Dear colleague,

I model the surface of your lead sample as flat and uniform, with a local surface energy. In the linearised Ginzburg–Landau theory of this model, the boundary condition for the order parameter contains one real length, and the theory of self-adjoint operators shows why. I derive this in nine problems. The first three treat momentum, the next three kinetic energy, and the last three the de Gennes condition and the onset of surface superconductivity.

**Conventions.** The Hilbert space consists of the square-integrable functions on the interval $[0,L]$ or on the half-line $[0,\infty)$, with $\langle\phi,\psi\rangle=\int\bar\phi\,\psi\,dx$. The Sobolev space $W^n$ contains the functions whose weak derivatives up to order $n$ are square integrable. I use three standard facts about these spaces. Functions in $W^1$ are continuous up to the ends and may be integrated by parts. On the half-line they tend to zero at infinity. If $\psi$ and $\psi''$ are square integrable, so is $\psi'$.

An operator $A$ is a formula together with a dense domain $D(A)$. A function $\phi$ belongs to the domain of the adjoint $A^\dagger$ if there is a square-integrable $\chi$ with $\langle\phi,A\psi\rangle=\langle\chi,\psi\rangle$ for all $\psi$ in $D(A)$, and then $A^\dagger\phi=\chi$. The operator is *symmetric* if $A^\dagger$ agrees with $A$ on $D(A)$, and *self-adjoint* if in addition the two domains coincide. I require self-adjointness of an observable, because it is the hypothesis of the spectral theorem and of Stone's theorem on unitary evolution.

**Von Neumann's theorem.** Let $A$ be closed and symmetric. For $\sigma>0$ let $N_\pm$ be the spaces of solutions of

$$A^\dagger\phi_\pm=\pm i\sigma\,\phi_\pm .$$

Their dimensions $(n_+,n_-)$, the deficiency indices, do not depend on $\sigma$. The operator is self-adjoint if and only if both vanish, and it has self-adjoint extensions if and only if $n_+=n_-$. The extensions correspond one to one to the unitary maps from $N_+$ onto $N_-$. For indices $(1,1)$, with $\phi_+$ and $\phi_-$ of equal norm, such a map is a phase $e^{i\gamma}$, and the extension is $A^\dagger$ restricted to the functions

$$\psi=\chi+c\,(\phi_++e^{i\gamma}\phi_-),\qquad \chi\in D(A),\quad c\in\mathbb C. \tag{1}$$

## Problem 1. The indices of momentum on an interval

Let $P=-i\,d/dx$, so that $\hbar P$ is the momentum. Take as its domain the functions in $W^1$ with $\psi(0)=\psi(L)=0$. Find the adjoint and the deficiency indices.

**Solution.** For any $\phi$ and $\psi$ in $W^1$, integration by parts gives

$$\langle\phi,-i\psi'\rangle-\langle-i\phi',\psi\rangle=-i\left[\bar\phi(L)\psi(L)-\bar\phi(0)\psi(0)\right]. \tag{2}$$

The right side vanishes when $\psi$ is in $D(P)$, whatever the end values of $\phi$. Hence $P$ is symmetric, and all of $W^1$ lies in $D(P^\dagger)$. Conversely, let $\phi$ be in $D(P^\dagger)$. Applied to smooth $\psi$ that vanish near the ends, the definition of the adjoint says that $P^\dagger\phi$ is the weak derivative $-i\phi'$, so $\phi$ is in $W^1$. The adjoint is therefore $-i\,d/dx$ on $W^1$ with no boundary condition. The operator $P$ is closed, because its graph norm is the norm of $W^1$ and the end values are continuous in that norm.

Put $\sigma=\lambda$, an arbitrary inverse length. The equations $-i\phi_\pm'=\pm i\lambda\phi_\pm$ have the solutions

$$\phi_+=e^{-\lambda x},\qquad \phi_-=e^{-\lambda(L-x)},$$

each up to a constant factor. Both are square integrable on the interval, and the reflection $x\to L-x$ shows that their norms are equal. **The indices are $(1,1)$.** With both ends fixed at zero, momentum is symmetric but not self-adjoint, and it has a one-parameter family of self-adjoint extensions.

## Problem 2. The extensions on the interval

Turn the phase $\gamma$ into a boundary condition, and find the spectrum of each extension.

**Solution.** Write $q=e^{-\lambda L}$, so that $0<q<1$. Since $\chi$ vanishes at both ends, (1) gives

$$\psi(0)=c\,(1+qe^{i\gamma}),\qquad \psi(L)=c\,(q+e^{i\gamma}).$$

Both brackets have the squared modulus $1+q^2+2q\cos\gamma$, which is positive. Their ratio is therefore a phase, and

$$\psi(L)=e^{i\theta}\psi(0),\qquad e^{i\theta}=\frac{q+e^{i\gamma}}{1+qe^{i\gamma}}. \tag{3}$$

The inverse relation is $e^{i\gamma}=(e^{i\theta}-q)/(1-qe^{i\theta})$, so every $\theta$ modulo $2\pi$ occurs once. Any function in $W^1$ that obeys (3) has the form (1): choose $c=\psi(0)/(1+qe^{i\gamma})$, and the remainder $\chi$ vanishes at both ends. Thus (3) describes the whole domain. The auxiliary scale $\lambda$ changes the labelling by $\gamma$ and leaves the family of boundary conditions unchanged.

An eigenfunction $e^{ikx}$ obeys (3) when $kL=\theta+2\pi n$. The momentum eigenvalues are

$$p_n=\frac{\hbar\,(\theta+2\pi n)}{L},\qquad n=0,\pm1,\pm2,\dots$$

The eigenfunctions are the Fourier basis multiplied by $e^{i\theta x/L}$, so they are complete. Different phases give different spectra, which means that the boundary condition is part of the definition of the observable you measure.

## Problem 3. Momentum on the half-line

Take the same $P$ on $[0,\infty)$, with the domain of functions in $W^1$ that have $\psi(0)=0$. Does it have a self-adjoint extension?

**Solution.** The term at infinity drops out of (2), and the right side becomes $i\bar\phi(0)\psi(0)$. By the argument of Problem 1, $P$ is closed and symmetric, and $P^\dagger$ acts on all of $W^1$. Of the two candidates $e^{-\lambda x}$ and $e^{+\lambda x}$, the first is square integrable and the second is not. **The indices are $(1,0)$, and there is no self-adjoint extension.**

You can confirm this without the theorem. A symmetric extension of $P$ is a restriction of $P^\dagger$, and on its domain the boundary term must vanish. Setting $\phi=\psi$ gives $i|\psi(0)|^2=0$. Every function of the extension thus lies in $D(P)$ already, and $P$ cannot be enlarged. Nor is $P$ itself self-adjoint, since $e^{-\lambda x}$ belongs to $D(P^\dagger)$ and not to $D(P)$. On the interval the term $|\psi(0)|^2$ could be cancelled by $|\psi(L)|^2$, and the half-line has no second end to supply that cancellation.

## Problem 4. Kinetic energy on the half-line

Let $K=-d^2/dx^2$, so that $\hbar^2K/2m$ is the kinetic energy of a particle of mass $m$. Take as its domain the functions in $W^2$ with $\psi(0)=\psi'(0)=0$. Find the indices and all self-adjoint extensions.

**Solution.** Two integrations by parts give, for $\phi$ and $\psi$ in $W^2$,

$$\langle\phi,-\psi''\rangle-\langle-\phi'',\psi\rangle=\bar\phi(0)\psi'(0)-\bar\phi'(0)\psi(0). \tag{4}$$

As in Problem 1, it follows that $K$ is closed and symmetric and that $K^\dagger$ is $-d^2/dx^2$ on $W^2$ with no boundary condition.

Put $\sigma=\lambda^2$. An exponential $e^{-\mu x}$ solves $-\phi''=\pm i\lambda^2\phi$ when $\mu^2=\mp i\lambda^2$. For each sign, one root has a positive real part and the other a negative real part. The square-integrable solutions are

$$\phi_\pm=\exp\!\left(-\lambda e^{\mp i\pi/4}x\right).$$

They are complex conjugates of each other and so have equal norms. **The indices are $(1,1)$.**

In (1), both $\chi$ and $\chi'$ vanish at the origin, so

$$\psi(0)=c\,(1+e^{i\gamma})=2c\,e^{i\gamma/2}\cos\frac\gamma2,$$

$$\psi'(0)=-c\lambda\left(e^{-i\pi/4}+e^{i\gamma+i\pi/4}\right)=-2c\lambda\,e^{i\gamma/2}\cos\!\left(\frac\gamma2+\frac\pi4\right).$$

For $-\pi<\gamma<\pi$ we may divide, and we obtain

$$\psi'(0)=-\kappa\,\psi(0),\qquad \kappa=\frac{\lambda}{\sqrt2}\left(1-\tan\frac\gamma2\right). \tag{5}$$

As $\gamma$ runs through this range, $\kappa$ takes every real value once. The remaining phase $\gamma=\pi$ gives the Dirichlet condition $\psi(0)=0$, which I count as $|\kappa|=\infty$. The value $\kappa=0$ is the Neumann condition. Any function in $W^2$ that obeys one of these conditions has the form (1), because $c$ can be chosen to reproduce its two boundary values. I call the extension $K_\kappa$.

The probability current is $j=(\hbar/m)\,\mathrm{Im}(\bar\psi\psi')$. By (5), $j(0)=-(\hbar/m)|\psi(0)|^2\,\mathrm{Im}\,\kappa=0$. Each extension therefore describes a wall that lets no probability through, and $\kappa$ distinguishes one such wall from another.

## Problem 5. Reflection and the bound state

Find the reflection amplitude of the wall, its bound states and the spectrum of $K_\kappa$.

**Solution.** With the time factor $e^{-iEt/\hbar}$ and $E=\hbar^2k^2/2m$, $k>0$, the wave $e^{-ikx}$ travels towards the wall. Write $\psi=e^{-ikx}+r\,e^{ikx}$. Condition (5) reads $ik(r-1)=-\kappa(1+r)$, so

$$r=\frac{ik-\kappa}{ik+\kappa}=e^{2i\delta},\qquad \delta=\arctan\frac{\kappa}{k}. \tag{6}$$

Hence $|r|=1$, and the parameter of the wall appears in the phase. The Neumann wall has $r=1$, and the Dirichlet limit has $r=-1$. The wave itself is $\psi=2e^{i\delta}\cos(kx+\delta)$.

For $E\ge0$ the solutions are oscillating or linear in $x$, and no nonzero one is square integrable. For $E=-\hbar^2\mu^2/2m$ with $\mu>0$, the square-integrable solution is $e^{-\mu x}$, and (5) demands $\mu=\kappa$. **There is one bound state for $\kappa>0$**, namely

$$\psi_b=\sqrt{2\kappa}\,e^{-\kappa x},\qquad E_b=-\frac{\hbar^2\kappa^2}{2m}, \tag{7}$$

and there is none for $\kappa\le0$ or for the Dirichlet wall. For $\kappa\ne0$ the amplitude (6), continued to complex $k$, has its pole at $k=i\kappa$. For $\kappa>0$ the outgoing wave $e^{ikx}$ at that pole is proportional to $\psi_b$.

The cosine transform diagonalises $K_0$ and shows that its spectrum is $[0,\infty)$. For indices $(1,1)$ the resolvents of two extensions differ by an operator of rank at most one. By Weyl's theorem on the essential spectrum, all extensions then share the essential spectrum $[0,\infty)$. The bottom of the spectrum of $K_\kappa$ is therefore

$$\Lambda=\begin{cases}-\kappa^2,&\kappa>0,\\ 0,&\kappa\le0.\end{cases} \tag{8}$$

## Problem 6. The weight of the bound state

Expand the normalised function $w=\sqrt{2p}\,e^{-px}$, with $p>0$, in the eigenfunctions of $K_\kappa$. Show that the probabilities add up to one for either sign of $\kappa$.

**Solution.** The continuum functions normalised to a delta function in $k$ have the same amplitude as those of the cosine transform:

$$u_k=\sqrt{\frac2\pi}\,\cos(kx+\delta)=\sqrt{\frac2\pi}\;\frac{k\cos kx-\kappa\sin kx}{\sqrt{k^2+\kappa^2}}.$$

The integrals of $e^{-px}\cos kx$ and $e^{-px}\sin kx$ over the half-line are $p/(k^2+p^2)$ and $k/(k^2+p^2)$. Therefore

$$\langle u_k,w\rangle=\sqrt{\frac{4p}{\pi}}\;\frac{k\,(p-\kappa)}{(k^2+p^2)\sqrt{k^2+\kappa^2}}.$$

Partial fractions give

$$\int_0^\infty\frac{k^2\,dk}{(k^2+p^2)(k^2+\kappa^2)}=\frac{\pi}{2(p+|\kappa|)}.$$

Differentiating with respect to $p$ shows that the same integral with $(k^2+p^2)^2$ in the denominator equals $\pi/[4p(p+|\kappa|)^2]$. The continuum thus carries the probability

$$\int_0^\infty|\langle u_k,w\rangle|^2\,dk=\frac{(p-\kappa)^2}{(p+|\kappa|)^2}.$$

For $\kappa\le0$ this equals one. For $\kappa>0$ it falls short of one by $4p\kappa/(p+\kappa)^2$. From (7), $\langle\psi_b,w\rangle=2\sqrt{p\kappa}/(p+\kappa)$, whose square is the missing amount. For $\kappa>0$ you therefore need the bound state to complete the expansion.

## Problem 7. The de Gennes condition

A superconductor fills $x>0$, with no magnetic field. Take as premise the Ginzburg–Landau free energy per unit area, measured from that of the normal state:

$$F=\int_0^\infty\left[a|\psi|^2+\frac{\hbar^2}{2m^*}|\psi'|^2+\frac\beta2|\psi|^4\right]dx+g\,|\psi(0)|^2.$$

Here $\psi$ is the order parameter, $a=a_0(T-T_c)/T_c$, and $T_c$ is the bulk transition temperature. The constants $a_0$, $m^*$ and $\beta$ are positive, $g$ is real, and all four are independent of temperature. Define the onset temperature $T_{\rm on}$ as the one below which the quadratic part $F_2$ of $F$ can be negative, so that the normal state loses its linear stability. Find the boundary condition and $T_{\rm on}$.

**Solution.** Variation of $\psi$ along the surface would add a non-negative gradient term, so a function of $x$ suffices for the onset. Vary $\bar\psi$, leaving its surface value free, and integrate the gradient term by parts. The surface contribution is

$$\delta\bar\psi(0)\left[g\,\psi(0)-\frac{\hbar^2}{2m^*}\psi'(0)\right].$$

It vanishes for every variation when

$$\psi'(0)=\frac{\psi(0)}{b},\qquad b=\frac{\hbar^2}{2m^*g}. \tag{9}$$

This is the de Gennes condition. The tangent to $\psi$ at the surface reaches zero at $x=-b$, so $b$ is an extrapolation length. Comparison with (5) gives

$$\kappa=-1/b.$$

As $g$ runs over the real numbers, (9) produces every extension with finite $\kappa$, and $g\to+\infty$ gives the Dirichlet wall. By Problem 4 this exhausts the self-adjoint extensions of $K$. One length therefore specifies the surface in this linear problem.

Introduce the length $\xi_0$ by $\xi_0^2=\hbar^2/(2m^*a_0)$. Then

$$\frac{F_2}{a_0}=\frac{T-T_c}{T_c}\,\|\psi\|^2+\xi_0^2\,Q[\psi],\qquad Q[\psi]=\int_0^\infty|\psi'|^2dx-\kappa|\psi(0)|^2.$$

For $\psi$ in the domain of $K_\kappa$, integration by parts gives $Q[\psi]=\langle\psi,K_\kappa\psi\rangle$. By the variational principle the infimum of $Q/\|\psi\|^2$ is $\Lambda$, and so

$$T_{\rm on}=T_c\,(1-\xi_0^2\Lambda). \tag{10}$$

With (8) this becomes

$$T_{\rm on}=T_c\left(1+\frac{\xi_0^2}{b^2}\right)\quad\text{for } b<0, \tag{11}$$

while $T_{\rm on}=T_c$ for $b>0$ and for $g=0$. A negative surface energy thus makes the normal state unstable above the bulk transition. The unstable mode is the bound state (7), a sheath with the profile $e^{-x/|b|}$.

You can see the bound directly by completing the square. Since $\int_0^\infty(|\psi|^2)'dx=-|\psi(0)|^2$,

$$Q[\psi]=\int_0^\infty|\psi'+\kappa\psi|^2dx-\kappa^2\|\psi\|^2\ \ge\ -\kappa^2\|\psi\|^2. \tag{12}$$

The inequality holds for every real $\kappa$. Equality requires $\psi\propto e^{-\kappa x}$, which is normalisable for $\kappa>0$.

## Problem 8. A field parallel to the surface

Apply a uniform field $B>0$ along $z$, with the vector potential $\mathbf A=(0,Bx,0)$. The pair charge is $-2e$, so $-i\nabla$ is replaced by $-i\nabla+2e\mathbf A/\hbar$. Find the onset temperature for any finite $\kappa$.

**Solution.** The supercurrent is quadratic in $\psi$, so the field in $F_2$ is the applied one. Since $A_x=0$, condition (9) is unchanged. A dependence on $z$ adds a non-negative term, and I omit it. Define the magnetic length by $\ell^2=\hbar/(2eB)$, and decompose $\psi$ into modes $f(s)\,e^{-is_0y/\ell}$, with $s=x/\ell$ and real $s_0$. The eigenvalues that replace those of $K_\kappa$ are $\varepsilon/\ell^2$, where

$$-f''+(s-s_0)^2f=\varepsilon f,\qquad f'(0)=-\eta f(0),\qquad \eta=\kappa\ell. \tag{13}$$

The potential is regular at the origin and bounded below. By Weyl's limit-point criterion no condition is needed at infinity, and the indices are again $(1,1)$. The potential grows without bound, so the spectrum is discrete. Let $\varepsilon(s_0)$ be the lowest eigenvalue and $\Theta(\eta)$ its infimum over $s_0$. Then (10) becomes

$$T_{\rm on}(B)=T_c\left[1-\frac{\xi_0^2}{\ell^2}\,\Theta(\eta)\right]. \tag{14}$$

Without a surface, (13) is the oscillator on the whole line, with lowest eigenvalue 1. Putting 1 in place of $\Theta$ gives the bulk nucleation field for $T<T_c$:

$$B_{c2}(T)=\frac{\hbar}{2e\xi_0^2}\left(1-\frac{T}{T_c}\right).$$

If $\Theta>0$, the applied field at the surface onset is therefore $B=B_{c2}(T_{\rm on})/\Theta$.

To locate the minimum, take $f$ real and normalised. The Hellmann–Feynman theorem gives $d\varepsilon/ds_0=-2\int_0^\infty(s-s_0)f^2ds$. Multiplying (13) by $2f'$ and integrating over the half-line gives

$$2\int_0^\infty(s-s_0)f^2ds=f'(0)^2+(\varepsilon-s_0^2)f(0)^2.$$

With the boundary condition it follows that

$$\frac{d\varepsilon}{ds_0}=(s_0^2-\varepsilon-\eta^2)\,f(0)^2. \tag{15}$$

Here $f(0)\ne0$, for otherwise $f'(0)$ would vanish too, and with it $f$. For $s_0\le0$ the potential exceeds $s_0^2$ at all $s>0$, so (12) gives $\varepsilon>s_0^2-\eta^2$, and the derivative is negative. A stationary point must therefore have

$$s_0=+\sqrt{\varepsilon+\eta^2}. \tag{16}$$

There the second derivative is $2s_0f(0)^2>0$. Every stationary point is thus a strict minimum. Two minima would have a maximum between them, so a stationary point is unique and is the global minimum.

The solution of (13) that decays at infinity is $f\propto e^{-\zeta^2/2}H_\nu(\zeta)$, with $\zeta=s-s_0$ and $\nu=(\varepsilon-1)/2$. For $\nu<0$ the Hermite function is

$$H_\nu(\zeta)=\frac{1}{\Gamma(-\nu)}\int_0^\infty t^{-\nu-1}e^{-t^2-2\zeta t}\,dt,$$

or, in terms of Kummer's function $M$,

$$H_\nu(\zeta)=2^\nu\sqrt\pi\left[\frac{M(-\frac\nu2,\frac12,\zeta^2)}{\Gamma(\frac{1-\nu}2)}-\frac{2\zeta\,M(\frac{1-\nu}2,\frac32,\zeta^2)}{\Gamma(-\frac\nu2)}\right].$$

The integral shows that $H_\nu'=2\nu H_{\nu-1}$ and that $H_\nu$ is positive. An eigenfunction with $\varepsilon<1$ thus has no node and is the ground state. The boundary condition becomes

$$(s_0+\eta)\,H_\nu(-s_0)+2\nu\,H_{\nu-1}(-s_0)=0. \tag{17}$$

With (16) inserted, this is one equation for $\varepsilon$, and a root below 1 is $\Theta(\eta)$.

For $\eta=0$ the root is $\Theta(0)$ = 0.5901, at $s_0$ = 0.7682. A surface with $g=0$ therefore becomes unstable at the field $B_{c3}=B_{c2}/\Theta(0)$, which is 1.695 times the bulk value at every $T<T_c$.

## Problem 9. Numbers for a model surface

To model your lead surface, take the superconductor of Problems 7 and 8 with the assumed parameters $T_c$ = 7 K, $\xi_0$ = 50 nm and $|b|$ = 500 nm. The results belong to this model and are not values for lead. Compare $b<0$, $g=0$ and $b>0$, in zero field and in a parallel field of 10 mT. Then find $b$ from a supposed zero-field onset that lies 20 mK above $T_c$.

**Solution.** In zero field the surface with $b<0$ has $\kappa=1/|b|>0$ and holds the bound state. By (11) its onset lies 70 mK above $T_c$, and the amplitude of the sheath decays over 500 nm. The other two surfaces have no bound state, and their onset is at $T_c$.

In the field the magnetic length is $\ell$ = 181 nm, so $|\eta|=\ell/|b|$ = 0.363. Solving (16) and (17) and inserting the roots in (14) gives the following values.

| Surface | $\eta$ | $s_0$ | $\Theta$ | $B/B_{c2}(T_{\rm on})$ | $T_{\rm on}(0)$ in K | $T_{\rm on}(B)$ in K |
|---|---|---|---|---|---|---|
| $b<0$ | 0.363 | 0.607 | 0.237 | 4.23 | 7.070 | 6.874 |
| $g=0$ | 0 | 0.768 | 0.590 | 1.69 | 7.000 | 6.686 |
| $b>0$ | −0.363 | 0.967 | 0.803 | 1.24 | 7.000 | 6.573 |

The bulk onset in the same field is at 6.468 K, below all three surface values. Each of the three model surfaces therefore becomes unstable before the interior as you cool it. The surface with $b>0$ has the same zero-field onset as the one with $g=0$, but in the field its onset is lower by 113 mK. The onset in the field thus separates two extensions that the zero-field onset does not.

The field $B$ is varied in the figure, which shows the onset (14) of the three surfaces and the bulk onset for fixed $T_c$ = 7 K, $\xi_0$ = 50 nm and $|b|$ = 500 nm. The bulk and the surface with $g=0$ give straight lines, while the other two curves bend because $\eta=\kappa\ell$ changes with the field. As the field is lowered, the curve for $b>0$ approaches the bulk line, whereas the curve for $b<0$ crosses $T_c$ and tends to the value 7.070 K set by the bound state.

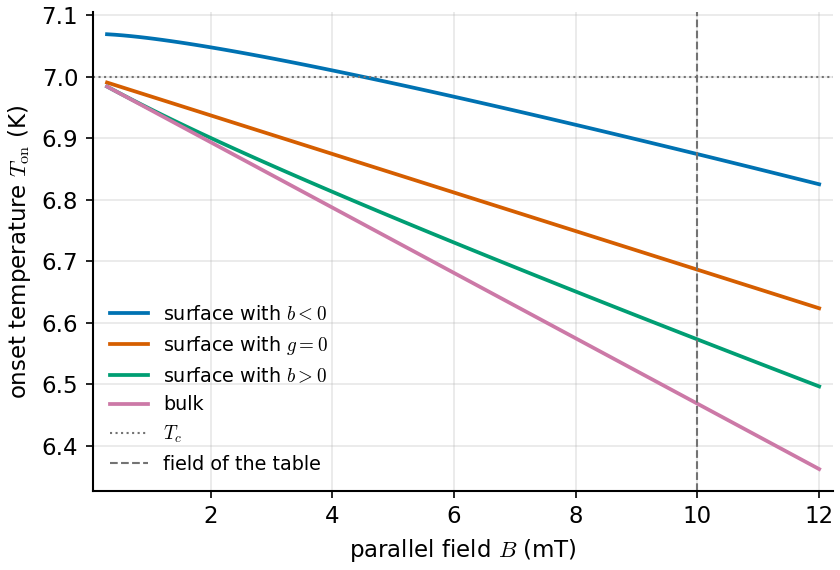

Finally, an onset above $T_c$ in zero field requires $\kappa>0$, by (8) and (10). Inverting (11) gives

$$b=-\xi_0\sqrt{\frac{T_c}{T_{\rm on}-T_c}}.$$

For the supposed shift of 20 mK you obtain $b$ = −935 nm, and this length selects the self-adjoint extension $K_\kappa$, with $\kappa=-1/b$, that describes the model surface.